# Choosing a shell that keeps the electron bound

A core-shell quantum dot with a core radius of 20 Å needs its lowest electron level at least 40 meV below the conduction-band edge of the shell, so that the electron wave decays inside the shell. Growth holds the shell thickness $H$ to ±2 Å. Choose the thinnest nominal shell that meets the need: thickening it from 11 to 20 Å lowers the electron–hole overlap from 0.93 to 0.84.

The figure comes from an effective-mass model with parabolic bands and a hard wall at the outer surface. With $u=r\psi$ and $s$ its slope just inside the shell, the black curve gives the $-s/u(R)$ that the core delivers at its radius $R$. Each coloured curve gives the value needed for $u$ to vanish at the outer surface. A level lies where the two meet.

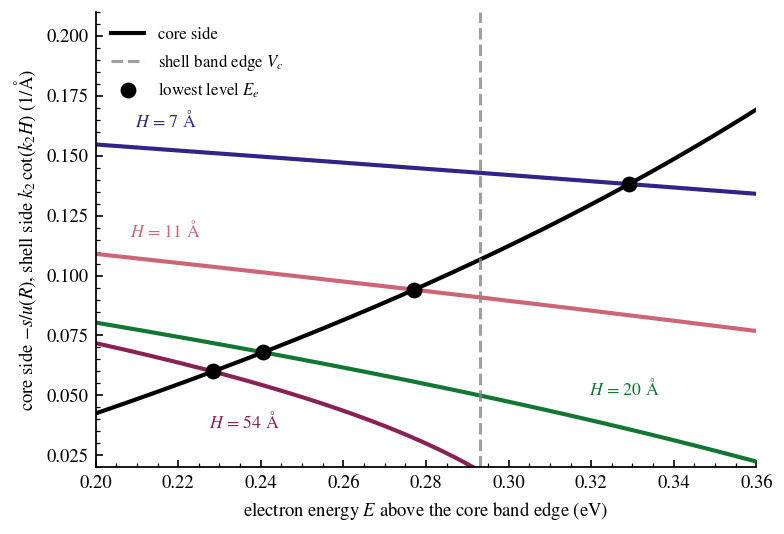

## From the edge to the specification

Start on the dashed line. There the shell wavenumber $k_2$ is zero, and $k_2\cot(k_2H)$ reduces to $1/H$. The reciprocal of the black curve's height at this line is therefore the thickness that puts the level exactly at the shell edge: a little over 9 Å, between the two upper coloured curves.

The specification moves the working point 40 meV to the left, to $E=0.253$ eV, where the black curve stands at about 0.077 Å⁻¹. Below the edge the shell condition becomes $\kappa\coth(\kappa H)$. With a shell mass of 0.211 electron masses,

$$\kappa=\sqrt{\frac{0.211\times0.040}{3.81}}\ \text{Å}^{-1}=0.0471\ \text{Å}^{-1},$$

$$H=\frac{1}{\kappa}\,\operatorname{artanh}\frac{0.0471}{0.077}\approx15\ \text{Å}.$$

An error of 0.002 Å⁻¹ in reading the black curve shifts this by about half an ångström.

## The choice

**Specify $H=18$ Å.** The thinnest shell within tolerance is then 16 Å, still about 1 Å above the limit. The thickest is 20 Å, whose level is the green crossing; its distance from the dashed line shows the binding at that end of the tolerance.

This margin covers growth and reading errors, but not strain or other valleys, which the model leaves out. Parabolic bands also overstate the higher levels, above roughly 0.26 eV here, so the 9 Å edge estimate is less secure than the working point.

Thickness has limited reach as a design parameter. Compare the green crossing with the one for 54 Å: 34 Å of extra shell buys only a small step to the left. If the specification were 70 meV, even that thick shell would miss it, and the next parameter to change would be the core radius: a larger core lowers the level.